A silicon dangling bond at the Si/SiO₂ interface holds an electron spin coupled to a $^{29}$Si nucleus. The curves are calculated for typical couplings and an isotropic $g$ factor, with the magnetic field 54.7° from the bond. Solid lines mark the more intense pair of resonance lines. The two pairs are equally intense where the applied field alone would split the nuclear levels by $K/2$, which is the splitting the hyperfine field alone would cause.

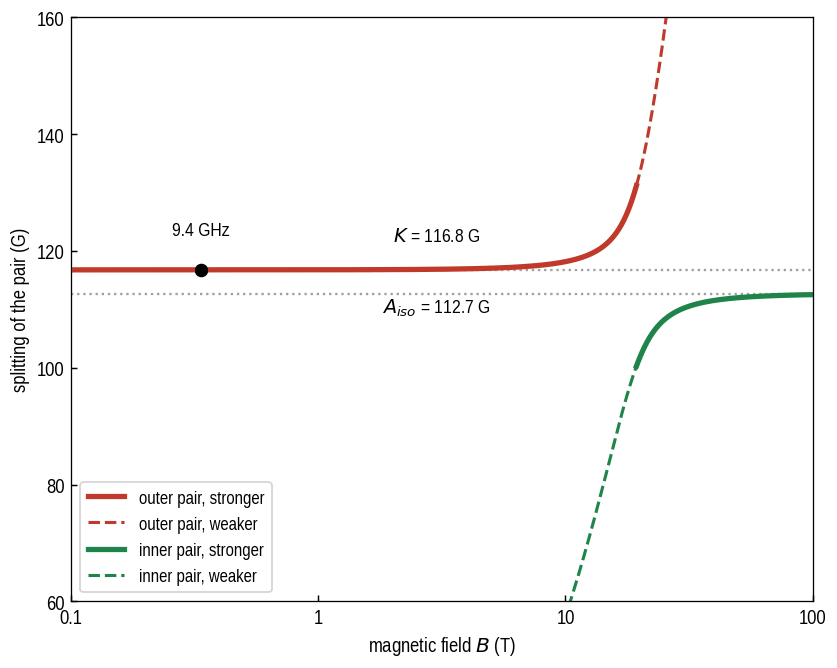

How large is the applied field's own splitting of the nuclear levels at the black dot, in the gauss units of the vertical axis?

A. 0.02 G  
B. 1 G  
C. 4 G  
D. 58 G

**Answer: B.** The solid line passes from red to green at a field about 60 times that of the dot. This splitting is proportional to $B$, so at the dot it is $58/60 \approx 1$ G. The hyperfine field dominates there, and the red curve is still flat.

- **A** is the ratio $1/60$ itself, not yet multiplied by $K/2$.
- **C** is the gap between the dotted lines. It comes from the anisotropy of the hyperfine coupling and does not depend on $B$.
- **D** is $K/2$, reached only where the pairs are equally intense.